# Linear-molecule groups and the Curie limiting groups

**Problem.** (a) Find the point groups of a linear molecule and their classes. (b) Construct their group average and irreducible characters. (c) List the infinite closed subgroups of $O(3)$. (d) Find the point group of a crystal in a uniform field. (e) Apply the result to germanium in a magnetic field along [001].

## Premises and conventions

1. A point operation is a real orthogonal $3\times3$ matrix $g$ acting on vectors in a right-handed frame. Rotation angles are counterclockwise seen from the tip of the axis. $E$ is the identity and $I=-E$ the inversion. Subgroups conjugate in $O(3)$ count as the same point group. A subgroup is closed if it contains the limit of each of its convergent sequences.
2. Under $g$ a scalar is unchanged, a pseudoscalar is multiplied by $\det g$, a polar vector such as the electric field goes to $g\boldsymbol{\mathcal E}$, and an axial vector such as the magnetic field goes to $(\det g)\,g\mathbf B$. A polar tensor of rank $r$ takes one factor $g$ for each index.
3. Time reversal is not counted among the operations. Representations are complex, finite-dimensional, continuous and single-valued.
4. A linear molecule is a finite set of at least two nuclei fixed on the $z$ axis, with the origin at the centre of mass. A symmetry sends each nucleus to one of the same kind.
5. The crystal is infinite and perfect, and the field is uniform. A response tensor is a single-valued function of crystal and field. It is covariant: transforming crystal and field together transforms the tensor by the same operation.

Three theorems are used. A compact group has a unique normalised measure invariant under left and right multiplication (Haar). Its irreducible characters are orthonormal in this measure. A closed subgroup of a matrix Lie group is itself a Lie group, whose Lie algebra is zero precisely when the subgroup is discrete (Cartan).

## (a) The groups of a linear molecule

**Step 1. Block form.** At least one nucleus lies away from the origin, and its image lies on the axis at the same distance. Hence $g\mathbf e_z=s\,\mathbf e_z$ with $s=\pm1$. An orthogonal matrix preserves right angles, so it also maps the $xy$ plane onto itself:

$$g=\begin{pmatrix}A&0\\0&s\end{pmatrix},\qquad A\in O(2),\quad s=\pm1. \tag{1}$$

Every such matrix with $s=+1$ fixes each nucleus. Those with $s=-1$ all send $z$ to $-z$, so either all of them are symmetries or none is. A molecule with inequivalent ends therefore has the group $C_{\infty v}$ of the matrices with $s=+1$. A molecule unchanged by $z\to-z$ has the group $D_{\infty h}$ of all matrices (1).

The map $A\mapsto\mathrm{diag}(A,1)$ is one-to-one and onto $C_{\infty v}$, and it preserves products. Thus $C_{\infty v}\cong O(2)$.

**Step 2. Elements and products.** The first column of $A$ is a unit vector $(\cos\varphi,\sin\varphi)$, and the second is one of the two unit vectors perpendicular to it. The two choices give

$$C(\varphi)=\begin{pmatrix}\cos\varphi&-\sin\varphi&0\\ \sin\varphi&\cos\varphi&0\\0&0&1\end{pmatrix},\qquad \sigma(\varphi)=\begin{pmatrix}\cos\varphi&\sin\varphi&0\\ \sin\varphi&-\cos\varphi&0\\0&0&1\end{pmatrix}. \tag{2}$$

$C(\varphi)$ is the rotation by $\varphi$ about $z$. The matrix $\sigma(\varphi)$ has determinant $-1$ and fixes $\mathbf e_z$ and $(\cos\frac\varphi2,\sin\frac\varphi2,0)$. It is the vertical mirror $\sigma_v$ whose plane makes the angle $\varphi/2$ with the $x$ axis, and each plane occurs once for $0\le\varphi<2\pi$.

The rotations form a circle $\mathcal C$ and the mirrors a circle $\mathcal V$. The determinant cannot change along a continuous path, so these are two separate connected components. The addition theorems for sine and cosine give

$$\begin{aligned}C(a)C(\varphi)&=C(a+\varphi),& C(a)\sigma(\varphi)&=\sigma(a+\varphi),\\ \sigma(a)C(\varphi)&=\sigma(a-\varphi),& \sigma(a)\sigma(\varphi)&=C(a-\varphi).\end{aligned} \tag{3}$$

**Step 3. Classes.** By (3), $C(a)^{-1}=C(-a)$ and $\sigma(a)^{-1}=\sigma(a)$. Applying (3) twice gives all conjugates:

$$\begin{aligned}C(a)C(\varphi)C(-a)&=C(\varphi),& \sigma(a)C(\varphi)\sigma(a)&=C(-\varphi),\\ C(a)\sigma(\varphi)C(-a)&=\sigma(\varphi+2a),& \sigma(a)\sigma(\varphi)\sigma(a)&=\sigma(2a-\varphi).\end{aligned} \tag{4}$$

The first line pairs $C(\varphi)$ with $C(-\varphi)$, and the two coincide at $\varphi=0$ and $\varphi=\pi$. In the second line $a$ is arbitrary, so any mirror is conjugate to any other. The classes of $C_{\infty v}$ are

$$\{E\},\qquad\{C(\varphi),C(-\varphi)\}\ \ (0<\varphi<\pi),\qquad\{C(\pi)\},\qquad\{\text{all }\sigma_v\}.$$

**Step 4. The centrosymmetric group.** A matrix (1) with $s=-1$ can be written $\mathrm{diag}(A,-1)=I\,\mathrm{diag}(-A,1)$. Every element of $D_{\infty h}$ is therefore $g$ or $Ig$ with a unique $g\in C_{\infty v}$. The inversion commutes with every matrix and is not in $C_{\infty v}$, so

$$D_{\infty h}=C_{\infty v}\times C_i,\qquad C_i=\{E,I\}. \tag{5}$$

There are four components, $\mathcal C$, $\mathcal V$, $I\mathcal C$ and $I\mathcal V$. With $\sigma_h=\mathrm{diag}(1,1,-1)$, the element $IC(\varphi)=\sigma_hC(\varphi+\pi)$ is a rotation-reflection. The element $I\sigma(\varphi)$ fixes the normal of the mirror plane and reverses the plane, so it is a twofold rotation about a horizontal axis. Since $I$ drops out of every conjugation, each class $Q$ of $C_{\infty v}$ gives two classes of $D_{\infty h}$, namely $Q$ and $IQ$.

## (b) Group average and characters

**Step 5. The invariant measure.** By (3), left multiplication by $C(a)$ shifts $\varphi$ by $a$ on each circle. A shift-invariant measure on a circle is a constant times $d\varphi$, so the weights are $w_1\,d\varphi$ on $\mathcal C$ and $w_2\,d\varphi$ on $\mathcal V$.

Left multiplication by $\sigma(0)$ exchanges the circles and sends $\varphi$ to $-\varphi$. This preserves arc length, so invariance requires $w_1=w_2$. Normalisation, $2\pi(w_1+w_2)=1$, then gives $w_1=w_2=1/(4\pi)$. The average of a continuous function $f$ is

$$\langle f\rangle_{C_{\infty v}}=\int_0^{2\pi}\frac{d\varphi}{4\pi}\,f\big(C(\varphi)\big)+\int_0^{2\pi}\frac{d\varphi}{4\pi}\,f\big(\sigma(\varphi)\big). \tag{6}$$

Conversely, any left or right multiplication in (3) replaces $\varphi$ by $\pm\varphi$ plus a constant, with or without an exchange of the circles. It leaves (6) unchanged, so (6) is the Haar average.

In $D_{\infty h}$, invariance under $I$ makes all four circles equal in weight, and each carries $d\varphi/(8\pi)$:

$$\langle f\rangle_{D_{\infty h}}=\tfrac12\big\langle f(g)+f(Ig)\big\rangle_{C_{\infty v}}. \tag{7}$$

By the same argument, a group of $N$ such circles has the weight $d\varphi/(2\pi N)$ on each.

**Step 6. Counting invariants.** Let $D$ be a representation with character $\chi$, and put $P=\langle D(g)\rangle$. Invariance of the average gives $D(g')P=P$ for every $g'$, so each vector in the image of $P$ is invariant. Also, $P$ leaves every invariant vector unchanged. Hence $P$ is a projector onto the invariant vectors, and its trace is their number:

$$n=\operatorname{tr}P=\langle\chi\rangle. \tag{8}$$

**Step 7. Irreducible representations.** The matrices $D(C(\varphi))$ commute, so they have a common eigenvector $v$. Its eigenvalue is continuous and multiplicative in $\varphi$, and equals 1 at $\varphi=2\pi$. It is therefore $e^{-im\varphi}$ with integer $m$. Since $C(\varphi)\sigma(0)=\sigma(0)C(-\varphi)$, the vector $v'=D(\sigma(0))v$ has the eigenvalue $e^{im\varphi}$.

For $m\ne0$ the vectors $v$ and $v'$ are independent and span an invariant plane. The mirrors exchange its two eigenlines, so the plane is irreducible and the mirrors have zero trace. For $m=0$ at least one of $v\pm v'$ is nonzero, and it spans an invariant line on which every mirror acts as $\pm1$. The complete list for $C_{\infty v}$ is:

| Representation | Dimension | $\chi(C(\varphi))$ | $\chi(\sigma_v)$ |
|---|---|---|---|
| $\Sigma^+$ | 1 | $1$ | $1$ |
| $\Sigma^-$ | 1 | $1$ | $-1$ |
| $\Pi,\Delta,\dots$ ($m=1,2,\dots$) | 2 | $2\cos m\varphi$ | $0$ |

The weight in (6) gives these characters the required normalisation. For $m,m'\ge1$,

$$\langle\chi_m\chi_{m'}\rangle=\int_0^{2\pi}\frac{d\varphi}{4\pi}\,4\cos m\varphi\,\cos m'\varphi=\delta_{mm'},$$

while $\langle\chi_{\Sigma^\pm}^2\rangle=\frac12+\frac12=1$ and $\langle\chi_{\Sigma^+}\chi_{\Sigma^-}\rangle=\frac12-\frac12=0$. By (5), each entry gives two representations of $D_{\infty h}$, labelled $g$ or $u$ as $I$ acts by $+1$ or $-1$.

A polar vector has the character $1+2\cos\varphi$ on $\mathcal C$ and $1$ on $\mathcal V$, and is odd under $I$. It reduces to $\Sigma_u^+\oplus\Pi_u$. An axial vector has the same character on $\mathcal C$ but $-1$ on $\mathcal V$, and is even under $I$. It reduces to $\Sigma_g^-\oplus\Pi_g$.

## (c) The infinite closed subgroups of O(3)

**Step 8. The Lie algebra is not zero.** Let $G$ be infinite and closed. As a closed subset of the compact group $O(3)$, it contains a convergent sequence of distinct elements $g_k$. The elements $g_k^{-1}g_{k+1}$ differ from $E$ and tend to $E$. So $G$ is not discrete, and by Cartan's theorem its Lie algebra $\mathfrak g$ is not zero.

**Step 9. Its dimension is 1 or 3.** The Lie algebra of $O(3)$ consists of the antisymmetric matrices $X_{\mathbf u}$ defined by $X_{\mathbf u}\mathbf r=\mathbf u\times\mathbf r$. For a unit vector $\mathbf u$, the matrix $\exp(\varphi X_{\mathbf u})$ is the rotation by $\varphi$ about $\mathbf u$. The vector identities

$$\mathbf u\times(\mathbf v\times\mathbf r)-\mathbf v\times(\mathbf u\times\mathbf r)=(\mathbf u\times\mathbf v)\times\mathbf r,\qquad g(\mathbf u\times\mathbf r)=(\det g)\,g\mathbf u\times g\mathbf r$$

give

$$[X_{\mathbf u},X_{\mathbf v}]=X_{\mathbf u\times\mathbf v},\qquad gX_{\mathbf u}g^{-1}=(\det g)\,X_{g\mathbf u}. \tag{9}$$

If $\mathfrak g$ contains $X_{\mathbf u}$ and $X_{\mathbf v}$ with independent $\mathbf u$ and $\mathbf v$, it contains their commutator. The vector $\mathbf u\times\mathbf v$ is independent of both, so dimension 2 is impossible.

**Step 10. Dimension 3.** Here $G$ contains every exponential, and thus every rotation. If it has no improper element, $G=SO(3)$. If it has one, the products of that element with the rotations give all improper matrices, and $G=O(3)$.

**Step 11. Dimension 1.** Choose the $z$ axis along the generator, so that $G$ contains $\mathcal C$. Conjugation by $g\in G$ maps $\mathfrak g$ onto itself, so (9) requires $g\mathbf e_z=\pm\mathbf e_z$. Thus $g$ has the form (1), and

$$\mathcal C\subseteq G\subseteq D_{\infty h}.$$

By (4) and (5), $\mathcal C$ is a normal subgroup of $D_{\infty h}$, and its cosets are the four components. The possible groups $G$ therefore correspond one-to-one to the subgroups of the quotient $D_{\infty h}/\mathcal C$. The cosets are labelled by the two signs $s$ and $\det A$, each of which is multiplicative:

| Coset | $s$ | $\det A$ | $\det g=s\det A$ |
|---|---|---|---|
| $\mathcal C$ | $+$ | $+$ | $+$ |
| $\mathcal V$ | $+$ | $-$ | $-$ |
| $I\mathcal C$ | $-$ | $+$ | $-$ |
| $I\mathcal V$ | $-$ | $-$ | $+$ |

The quotient is $\mathbb Z_2\times\mathbb Z_2$. A subgroup of it has order 1, 2 or 4, and each of its three non-identity elements generates one subgroup of order 2. This makes $1+3+1=5$ subgroups.

**Result.** Up to conjugation, the infinite closed subgroups of $O(3)$ are the seven Curie groups:

| Group | International symbol | Elements |
|---|---|---|
| $C_\infty$ | $\infty$ | $\mathcal C$ |
| $C_{\infty v}$ | $\infty m$ | $\mathcal C\cup\mathcal V$ |
| $C_{\infty h}$ | $\infty/m$ | $\mathcal C\cup I\mathcal C$ |
| $D_\infty$ | $\infty2$ | $\mathcal C\cup I\mathcal V$ |
| $D_{\infty h}$ | $\infty/mm$ | all four cosets |
| $SO(3)$ | $\infty\infty$ | all rotations |
| $O(3)$ | $\infty\infty m$ | all orthogonal matrices |

No two are conjugate. Conjugation preserves dimension and number of components, which separates all of them except the three with two circles. It also preserves determinants and the element $I$. Among those three, $D_\infty$ has no improper element, $C_{\infty h}$ contains $I$, and $C_{\infty v}$ has improper elements but lacks $I$.

## (d) A crystal in a uniform field

**Step 12. The group of the field.** Let $G_F$ be the set of point operations that leave a field $F$ unchanged. For a nonzero vector along $z$, such an operation maps the axis onto itself and has the form (1).

A polar vector along $z$ is multiplied by $s$, so an electric field has $G_F=C_{\infty v}$. An axial vector along $z$ is multiplied by

$$(\det g)\,s=s^2\det A=\det A. \tag{10}$$

A magnetic field therefore has $G_F=\mathcal C\cup I\mathcal C=C_{\infty h}$. The horizontal mirror preserves it, and the vertical mirrors and horizontal twofold rotations reverse it.

**Step 13. The intersection.** The symmetries of the field-free crystal are maps $\mathbf r\mapsto g\mathbf r+\mathbf t$, and the matrices $g$ that occur form its point group $K$. A symmetry of the crystal in the field must preserve both the crystal and the field. The first condition gives $g\in K$. The translation has no effect on a uniform field, so the second gives $g\in G_F$. Conversely, any $g$ in both groups, combined with its translation, preserves both. The point group is therefore

$$K_F=K\cap G_F, \tag{11}$$

with $G_F$ oriented along the field in the frame of the crystal.

For a response tensor $T$ that transforms by the representation $D$, premise 5 gives

$$T(gF)=D(g)\,T(F)\qquad(g\in K), \tag{12}$$

where $gF$ is the transformed field. For $g\in K_F$ the left side is $T(F)$. Every response tensor is thus invariant under $K_F$, and (8) counts the components that this group allows.

## (e) Germanium in a magnetic field along [001]

**Step 14. The group.** Germanium has the diamond structure, space group 227, with point group $O_h$. In the cubic axes this consists of the $3!\cdot2^3=48$ signed permutation matrices. Those of the form (1) have $s=\pm1$ and one of eight signed $2\times2$ permutation matrices as $A$.

By (10) the field requires $\det A=+1$. This leaves the four rotations by multiples of $\pi/2$ for $A$, each with either sign $s$. Writing $C_4=C(\pi/2)$ and $S_4=\sigma_hC_4$,

$$O_h\cap C_{\infty h}=\{E,C_4,C_2,C_4^3,I,S_4^3,\sigma_h,S_4\}=C_{4h}. \tag{13}$$

**Step 15. Which tensors distinguish $C_{4h}$ from $C_{\infty h}$.** A polar tensor of rank $r$, with no index symmetry imposed, has the character $(\operatorname{tr}g)^r$. Both groups contain $I$, so such tensors vanish for odd $r$. For even $r$ the inversion acts trivially, and (8) reduces to an average over rotations:

$$n_r(C_{\infty h})=\int_0^{2\pi}\frac{d\varphi}{2\pi}(1+2\cos\varphi)^r,\qquad n_r(C_{4h})=\frac{3^r+1+(-1)^r+1}{4}. \tag{14}$$

The means of $\cos^2\varphi$ and $\cos^4\varphi$ are $1/2$ and $3/8$, and odd powers average to zero. For $r=2$ both counts are 3. The matrices $\mathrm{diag}(1,1,0)$, $\mathrm{diag}(0,0,1)$ and $X_{\mathbf e_z}$ are independent and commute with every $C(\varphi)$, so both groups allow the same form,

$$M=\begin{pmatrix}M_\perp&M_H&0\\-M_H&M_\perp&0\\0&0&M_\parallel\end{pmatrix}. \tag{15}$$

The mirror $\sigma(0)$ lies in $O_h$, reverses $\mathbf B$, and changes the sign of $M_H$ while keeping the diagonal. By (12), $M_H$ is odd in $B$, and $M_\perp$ and $M_\parallel$ are even.

For $r=4$ the first count is $1+24\cdot\frac12+16\cdot\frac38$, which equals 19, and the second is 21. Each index contributes $m=0$ or $\pm1$ to the phase factor $e^{-im\varphi}$ of a component. The continuous group keeps the components with $m=0$, whereas $C_{4h}$ keeps those with $m$ a multiple of 4. The two extra invariants are the components with $m=\pm4$.

**Step 16. Numerical illustration.** Take $B$ = 2 T along [001] and evaluate one tensor of each rank.

For rank 2, model the carriers as positive charges with an assumed isotropic mobility $\mu$ = 0.2 m²/(V s). Their steady drift velocity is taken to obey $\mathbf v=\mu(\boldsymbol{\mathcal E}+\mathbf v\times\mathbf B)$. With $\beta=\mu B$ the components are

$$v_x-\beta v_y=\mu\mathcal E_x,\qquad v_y+\beta v_x=\mu\mathcal E_y,\qquad v_z=\mu\mathcal E_z.$$

The solution is $\mathbf v=M\boldsymbol{\mathcal E}$, with $M$ of the form (15) and

$$M_\perp=\frac{\mu}{1+\beta^2},\qquad M_H=\frac{\mu\beta}{1+\beta^2},\qquad M_\parallel=\mu.$$

The model gives $\beta$ = 0.40, $M_\perp$ = 0.172 m²/(V s) and $M_H$ = 0.0690 m²/(V s). The nonzero $M_H$ shows the loss of the vertical mirrors, but this tensor is still invariant under every rotation about the field.

For rank 4, take the zero-field elastic stiffness $c_{ijkl}$, which is invariant under $O_h$ and hence under $C_{4h}$. In Voigt notation $c_{xxxx}=c_{11}$, $c_{xxyy}=c_{12}$ and $c_{xyxy}=c_{44}$. Define $L(\varphi)=c_{ijkl}n_in_jn_kn_l$, summed over repeated indices, with $\mathbf n=(\cos\varphi,\sin\varphi,0)$. Of the six terms with two $x$ and two $y$ indices, two contain $c_{12}$ and four contain $c_{44}$, so

$$L=c_{11}(\cos^4\varphi+\sin^4\varphi)+2(c_{12}+2c_{44})\cos^2\varphi\sin^2\varphi.$$

Using $\cos^4\varphi+\sin^4\varphi=1-2\cos^2\varphi\sin^2\varphi$ and $\cos^2\varphi\sin^2\varphi=(1-\cos4\varphi)/8$,

$$L(\varphi)=c_{11}+\frac H4-\frac H4\cos4\varphi,\qquad H=c_{12}+2c_{44}-c_{11}. \tag{16}$$

The compiled values (Råsander 2015, temperature not stated) are $c_{11}$ = 129 GPa, $c_{12}$ = 48 GPa and $c_{44}$ = 67 GPa. They give $H$ = 53 GPa.

Averaging (16) over $C_{\infty h}$ leaves the constant 142.25 GPa. Averaging over $C_{4h}$ also keeps the $m=\pm4$ term, whose amplitude is 13.25 GPa, or 9.3 % of that constant.

Step 16 is illustrated by plotting the two averages of $L(\varphi)$ for the zero-field stiffness of germanium over one period, from [100] at $\varphi=0$ to [010] at $\varphi=\pi/2$. The $C_{4h}$ average is $L(\varphi)$ itself, which rises from 129 GPa along the cube axes to 155.5 GPa along [110], at $\varphi=\pi/4$. Its oscillation about the constant $C_{\infty h}$ average of 142.25 GPa is the $m=\pm4$ term, which the group of the field alone would forbid.

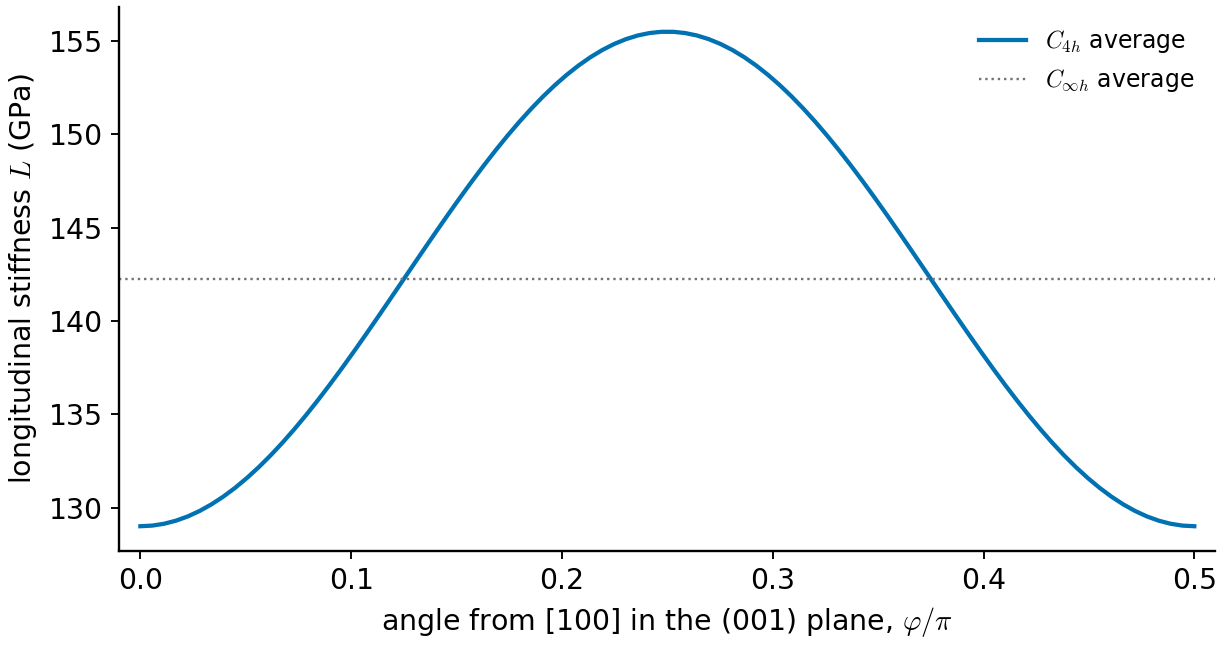

The rotation $C(\pi/4)$ preserves the field but is not in $O_h$: it carries [100], where $L$ = 129 GPa, to [110], where $L$ = 155.5 GPa. The mirror $\sigma(0)$ is in $O_h$ but reverses the field and the sign of $M_H$. The eight operations of $C_{4h}$ leave both tensors unchanged.